\section{Volume change from strain invariants and the isochoric split}

\subsection{Premises and conventions}

A body of reference volume \(V_0\) undergoes a homogeneous deformation
\begin{equation}
\mathbf{x}=\mathbf{F}\mathbf{X}+\mathbf{c},\qquad \det\mathbf{F}>0 ,
\label{eq:map}
\end{equation}
where \(\mathbf{X}\) is the position of a material point before and \(\mathbf{x}\) its position after deformation. Components refer to one orthonormal right-handed basis. The volume after deformation is \(V\), and \(\mathbf{I}\) is the unit tensor. Extension counts as positive strain.

The displacement gradient and the infinitesimal strain are
\begin{equation}
\mathbf{A}=\mathbf{F}-\mathbf{I},\qquad
\boldsymbol{\varepsilon}=\tfrac12(\mathbf{A}+\mathbf{A}^{T}).
\label{eq:eps}
\end{equation}
The right Cauchy--Green tensor and the Green--Lagrange strain are
\begin{equation}
\mathbf{C}=\mathbf{F}^{T}\mathbf{F},\qquad
\mathbf{E}=\tfrac12(\mathbf{C}-\mathbf{I}).
\label{eq:E}
\end{equation}

Since \(\det\mathbf{F}>0\), the polar decomposition theorem gives unique factors
\begin{equation}
\mathbf{F}=\mathbf{R}\mathbf{U},\qquad \mathbf{R}^{T}\mathbf{R}=\mathbf{I},\quad \det\mathbf{R}=1,
\label{eq:polar}
\end{equation}
with \(\mathbf{U}\) symmetric and positive definite. Hence \(\mathbf{C}=\mathbf{U}^2\). Let \(\mathbf{U}\) have eigenvalues \(\lambda_i>0\), the principal stretches, and orthonormal eigenvectors \(\mathbf{N}_i\). The Hencky strain is
\begin{equation}
\mathbf{H}=\ln\mathbf{U}=\sum_{i=1}^{3}\ln\lambda_i\;\mathbf{N}_i\otimes\mathbf{N}_i .
\label{eq:H}
\end{equation}

For any \(3\times3\) tensor \(\mathbf{M}\) the principal invariants are
\begin{equation}
I_1=\operatorname{tr}\mathbf{M},\quad
I_2=\tfrac12\left[(\operatorname{tr}\mathbf{M})^2-\operatorname{tr}\mathbf{M}^2\right],\quad
I_3=\det\mathbf{M}.
\label{eq:inv}
\end{equation}
Written without an argument, \(I_1,I_2,I_3\) belong to \(\mathbf{E}\). The deviator is \(\operatorname{dev}\mathbf{M}=\mathbf{M}-\tfrac13(\operatorname{tr}\mathbf{M})\mathbf{I}\).

\subsection{Volume ratio as a determinant}

The unit cube on the basis vectors \(\mathbf{e}_i\) is mapped to the parallelepiped on \(\mathbf{F}\mathbf{e}_1,\mathbf{F}\mathbf{e}_2,\mathbf{F}\mathbf{e}_3\). These vectors are the columns of \(\mathbf{F}\). Their scalar triple product is the signed volume of the parallelepiped and equals the determinant:
\begin{equation}
\mathbf{F}\mathbf{e}_1\cdot(\mathbf{F}\mathbf{e}_2\times\mathbf{F}\mathbf{e}_3)=\det\mathbf{F}.
\label{eq:triple}
\end{equation}
The sign is positive by \eqref{eq:map}. The change-of-variables theorem extends the ratio from the cube to the whole body:
\begin{equation}
V=\int_{V_0}\det\mathbf{F}\;dV_0
\quad\Rightarrow\quad
\frac{V}{V_0}=J=\det\mathbf{F}.
\label{eq:J}
\end{equation}

\subsection{Determinant lemma}

Expand \(\det(\mathbf{I}+\mathbf{M})\) by linearity in each column. Every column contributes either its unit vector or its column of \(\mathbf{M}\). A choice of unit vectors in some columns leaves the principal minor of \(\mathbf{M}\) on the remaining indices. Collecting minors by size gives
\begin{equation}
\det(\mathbf{I}+\mathbf{M})
=1+\sum_i M_{ii}+\sum_{i<j}(M_{ii}M_{jj}-M_{ij}M_{ji})+\det\mathbf{M}.
\label{eq:minors}
\end{equation}
In the second sum the terms with \(i=j\) would vanish, and the summand is symmetric in \(i,j\). The sum is therefore half the unrestricted double sum, which is \(I_2(\mathbf{M})\) in \eqref{eq:inv}. Thus
\begin{equation}
\det(\mathbf{I}+\mathbf{M})=1+I_1(\mathbf{M})+I_2(\mathbf{M})+I_3(\mathbf{M}).
\label{eq:lemma}
\end{equation}
No symmetry or smallness of \(\mathbf{M}\) was used.

\subsection{Volume change from the invariants of \(\mathbf{E}\)}

The determinant of a product is the product of determinants, and transposition leaves a determinant unchanged. So
\begin{equation}
J^2=\det\mathbf{F}^{T}\det\mathbf{F}=\det\mathbf{C}=\det(\mathbf{I}+2\mathbf{E}).
\label{eq:J2}
\end{equation}
Put \(\mathbf{M}=2\mathbf{E}\) in \eqref{eq:lemma}. The invariants have degrees 1, 2 and 3, which supplies the factors 2, 4 and 8:
\begin{equation}
\boxed{J^2=1+2I_1+4I_2+8I_3},\qquad
\frac{\Delta V}{V_0}=\sqrt{1+2I_1+4I_2+8I_3}-1 .
\label{eq:main}
\end{equation}
The positive root is fixed by \(\det\mathbf{F}>0\).

\paragraph{Second order in \(\mathbf{E}\).} Use \(\sqrt{1+z}=1+z/2-z^2/8+O(z^3)\) with \(z=2I_1+4I_2+8I_3\). Terms up to second degree in \(\mathbf{E}\) are
\begin{equation}
\frac{\Delta V}{V_0}=I_1+2I_2-\tfrac12I_1^2+O(|\mathbf{E}|^3).
\label{eq:second}
\end{equation}

\paragraph{Zero trace of \(\mathbf{E}\) is not constant volume.} The eigenvalues \(\lambda_i^2\) of \(\mathbf{C}\) are positive, and \(\operatorname{tr}\mathbf{C}=3+2I_1\). The inequality of arithmetic and geometric means gives
\begin{equation}
J^2=\lambda_1^2\lambda_2^2\lambda_3^2\le\left(\frac{\operatorname{tr}\mathbf{C}}{3}\right)^3=\left(1+\tfrac23I_1\right)^3,
\label{eq:amgm}
\end{equation}
with equality if and only if the three stretches are equal. Two consequences follow for \(\mathbf{E}\neq\mathbf{0}\):
\begin{itemize}
\item If \(I_1=0\), then \(J<1\). Equality would require equal stretches with \(\operatorname{tr}\mathbf{C}=3\), hence \(\mathbf{C}=\mathbf{I}\).
\item If \(J=1\), then \(I_1>0\). The inequality gives \(I_1\ge0\), and \(I_1=0\) is excluded by the first item.
\end{itemize}

\subsection{Volume change from the Hencky strain}

From \eqref{eq:polar}, \(J=\det\mathbf{R}\det\mathbf{U}=\lambda_1\lambda_2\lambda_3\). The logarithm turns the product into a sum, which by \eqref{eq:H} is a trace:
\begin{equation}
\boxed{\ln J=\sum_{i=1}^{3}\ln\lambda_i=\operatorname{tr}\ln\mathbf{U}}.
\label{eq:lnJ}
\end{equation}
Hence \(J=1\) if and only if \(\operatorname{tr}\mathbf{H}=0\), at any magnitude of strain.

For two successive deformations, \(\mathbf{F}=\mathbf{F}_2\mathbf{F}_1\) and \(J=J_2J_1\). With \(\mathbf{U}_1,\mathbf{U}_2\) the right stretch tensors of the two steps, \eqref{eq:lnJ} gives
\begin{equation}
\operatorname{tr}\ln\mathbf{U}=\operatorname{tr}\ln\mathbf{U}_1+\operatorname{tr}\ln\mathbf{U}_2 .
\label{eq:add}
\end{equation}
The volumetric Hencky strain is additive even when the steps have different principal axes.

\subsection{The first-order rule}

Put \(\mathbf{M}=\mathbf{A}\) in \eqref{eq:lemma}. The antisymmetric part of \(\mathbf{A}\) has zero trace, so \(I_1(\mathbf{A})=\operatorname{tr}\boldsymbol{\varepsilon}\) and
\begin{equation}
\frac{\Delta V}{V_0}=\operatorname{tr}\boldsymbol{\varepsilon}+I_2(\mathbf{A})+I_3(\mathbf{A}).
\label{eq:linear}
\end{equation}
Scale the gradient as \(\mathbf{A}=s\mathbf{A}_0\) with fixed \(\mathbf{A}_0\). The last two terms are then \(s^2I_2(\mathbf{A}_0)\) and \(s^3I_3(\mathbf{A}_0)\). The rule \(\Delta V/V_0=\operatorname{tr}\boldsymbol{\varepsilon}\) is thus correct to first order in \(s\).

A rotation by \(\theta\) about a fixed axis shows the role of the remainder. There \(J=1\) and \(\mathbf{E}=\mathbf{0}\), while
\begin{equation}
\operatorname{tr}\boldsymbol{\varepsilon}=\operatorname{tr}\mathbf{R}-3=-2(1-\cos\theta).
\label{eq:rot}
\end{equation}
The trace of \(\boldsymbol{\varepsilon}\) reports a shrinkage of second order in \(\theta\) that is absent from \(J\).

\subsection{Isochoric split}

Seek \(\mathbf{F}=a\bar{\mathbf{F}}\) with a scalar \(a>0\) and \(\det\bar{\mathbf{F}}=1\). In three dimensions \(\det(a\bar{\mathbf{F}})=a^3\det\bar{\mathbf{F}}\), so \(a^3=J\). The split exists and is unique:
\begin{equation}
\mathbf{F}=J^{1/3}\bar{\mathbf{F}},\qquad \bar{\mathbf{F}}=J^{-1/3}\mathbf{F}.
\label{eq:split}
\end{equation}

Insert \(\mathbf{F}=\mathbf{R}\mathbf{U}\):
\begin{equation}
\bar{\mathbf{F}}=\mathbf{R}\,(J^{-1/3}\mathbf{U}).
\label{eq:barpolar}
\end{equation}
The bracket is symmetric and positive definite. By uniqueness of the polar decomposition it is the right stretch tensor \(\bar{\mathbf{U}}\) of \(\bar{\mathbf{F}}\). Its eigenvectors are the \(\mathbf{N}_i\), and its eigenvalues are \(\bar\lambda_i=J^{-1/3}\lambda_i\). Taking logarithms and using \eqref{eq:lnJ},
\begin{equation}
\boxed{\ln\bar{\mathbf{U}}=\ln\mathbf{U}-\tfrac13(\ln J)\,\mathbf{I}
=\ln\mathbf{U}-\tfrac13(\operatorname{tr}\ln\mathbf{U})\,\mathbf{I}
=\operatorname{dev}\ln\mathbf{U}}.
\label{eq:dev}
\end{equation}
The multiplicative split of \(\mathbf{F}\) is therefore an additive split of \(\mathbf{H}\) into deviator and spherical part.

The Green--Lagrange strain behaves differently. That of \(\bar{\mathbf{F}}\) is
\begin{equation}
\bar{\mathbf{E}}=\tfrac12\left(J^{-2/3}\mathbf{C}-\mathbf{I}\right).
\label{eq:Ebar}
\end{equation}
Because \(\det\bar{\mathbf{F}}=1\), the second consequence of \eqref{eq:amgm} gives \(\operatorname{tr}\bar{\mathbf{E}}>0\) unless \(\bar{\mathbf{E}}=\mathbf{0}\). A deviator has zero trace, so \(\bar{\mathbf{E}}\neq\operatorname{dev}\mathbf{E}\) whenever \(\bar{\mathbf{E}}\neq\mathbf{0}\).

\subsection{Uniaxial tension}

Let a straight line of rectangular cross-section be stretched along axis 1 without shear or rotation. Its nominal axial strain is \(e=(L-L_0)/L_0>0\). The Poisson ratio \(\nu\) is defined here by nominal strains: both lateral strains equal \(-\nu e\). Take \(0<\nu\le\tfrac12\) and \(\nu e<1\). Then
\begin{equation}
\mathbf{F}=\mathbf{U}=\operatorname{diag}(1+e,\;1-\nu e,\;1-\nu e).
\label{eq:uni}
\end{equation}
The principal Green--Lagrange strains \(\tfrac12(\lambda_i^2-1)\) are
\begin{equation}
E_1=e+\tfrac12e^2,\qquad E_2=E_3=-\nu e+\tfrac12\nu^2e^2 ,
\label{eq:Euni}
\end{equation}
with invariants
\begin{equation}
I_1=E_1+2E_2,\qquad I_2=2E_1E_2+E_2^2,\qquad I_3=E_1E_2^2 .
\label{eq:Iuni}
\end{equation}
The determinant of \eqref{eq:uni}, multiplied out, gives
\begin{equation}
\frac{\Delta V}{V_0}=(1+e)(1-\nu e)^2-1
=(1-2\nu)e-\nu(2-\nu)e^2+\nu^2e^3 .
\label{eq:dVuni}
\end{equation}
The first term is \(\operatorname{tr}\boldsymbol{\varepsilon}\). Its excess over the volume change is
\begin{equation}
\operatorname{tr}\boldsymbol{\varepsilon}-\frac{\Delta V}{V_0}=\nu e^2(2-\nu-\nu e)>0,
\label{eq:excess}
\end{equation}
because \(2-\nu\ge\tfrac32\) and \(\nu e<1\). The first-order rule overestimates the volume change under these premises.

For the isochoric part, \(\operatorname{tr}\mathbf{H}=\ln(1+e)+2\ln(1-\nu e)\). Subtracting one third of it from each principal Hencky strain leaves
\begin{equation}
\operatorname{dev}\mathbf{H}=\tfrac23\ln\!\left(\frac{1+e}{1-\nu e}\right)\operatorname{diag}\left(1,-\tfrac12,-\tfrac12\right).
\label{eq:devuni}
\end{equation}

A Poisson ratio defined by logarithmic strains is a different number for the same deformation:
\begin{equation}
\nu_H=-\frac{\ln(1-\nu e)}{\ln(1+e)},\qquad J=(1+e)^{1-2\nu_H}.
\label{eq:nuH}
\end{equation}
The second formula follows from \(\ln J=(1-2\nu_H)\ln(1+e)\). Constant volume means \(\nu_H=\tfrac12\). With \(\nu=\tfrac12\) instead, \(\operatorname{tr}\boldsymbol{\varepsilon}=0\) and \eqref{eq:excess} gives \(\Delta V<0\).

The volume change bends away below the straight line of the first-order rule, and for \(\nu=\tfrac12\) the volume shrinks while the rule stays at zero. The curves show \(\Delta V/V_0\) from \eqref{eq:dVuni} and \(\operatorname{tr}\boldsymbol{\varepsilon}=(1-2\nu)e\) against the nominal strain \(e\), with \(\nu\) held fixed at an assumed value of 0.35 and at \(\tfrac12\).

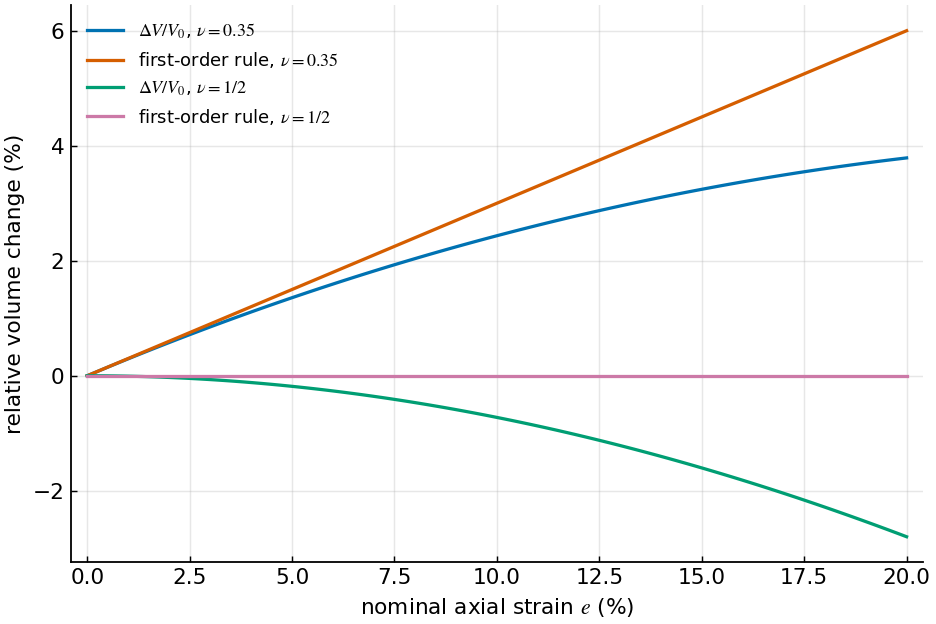

\subsection{Numerical illustration: an aluminium wiring line}

Consider a model aluminium line with an assumed nominal Poisson ratio \(\nu=\) 0.35, taken to hold up to the final elongation. The line is 1000 nm long, 200 nm wide and 100 nm thick. Tension brings its length to 1010 nm, so \(e=\) 1.00\%. The width becomes 199.3 nm and the thickness 99.65 nm.

The contributions to \(J^2-1\) in \eqref{eq:main} are
\begin{center}
\begin{tabular}{ll}
\(2I_1\) & 0.612450\% \\
\(-4I_2\), to be subtracted & 0.023208\% \\
\(8I_3\) & 0.000098\% \\
\(J^2-1\) & 0.589340\%
\end{tabular}
\end{center}
The square root gives \(J=\) 1.002942. The three measures compare as follows:
\begin{center}
\begin{tabular}{ll}
\(\Delta V/V_0=J-1\) & 0.2942\% \\
\(\ln J=\operatorname{tr}\ln\mathbf{U}\) & 0.2938\% \\
\(\operatorname{tr}\boldsymbol{\varepsilon}=(1-2\nu)e\) & 0.3000\%
\end{tabular}
\end{center}
The first-order rule exceeds the volume change of the model line by 1.96\% of that change.

The axial Hencky strain 0.9950\% splits into an isochoric part of 0.8971\% and a spherical part \(\tfrac13\ln J\) of 0.09794\%. The isochoric stretches are 1.00901 along the line and 0.995525 in each lateral direction. The logarithmic Poisson ratio of this deformation is \(\nu_H=\) 0.3524.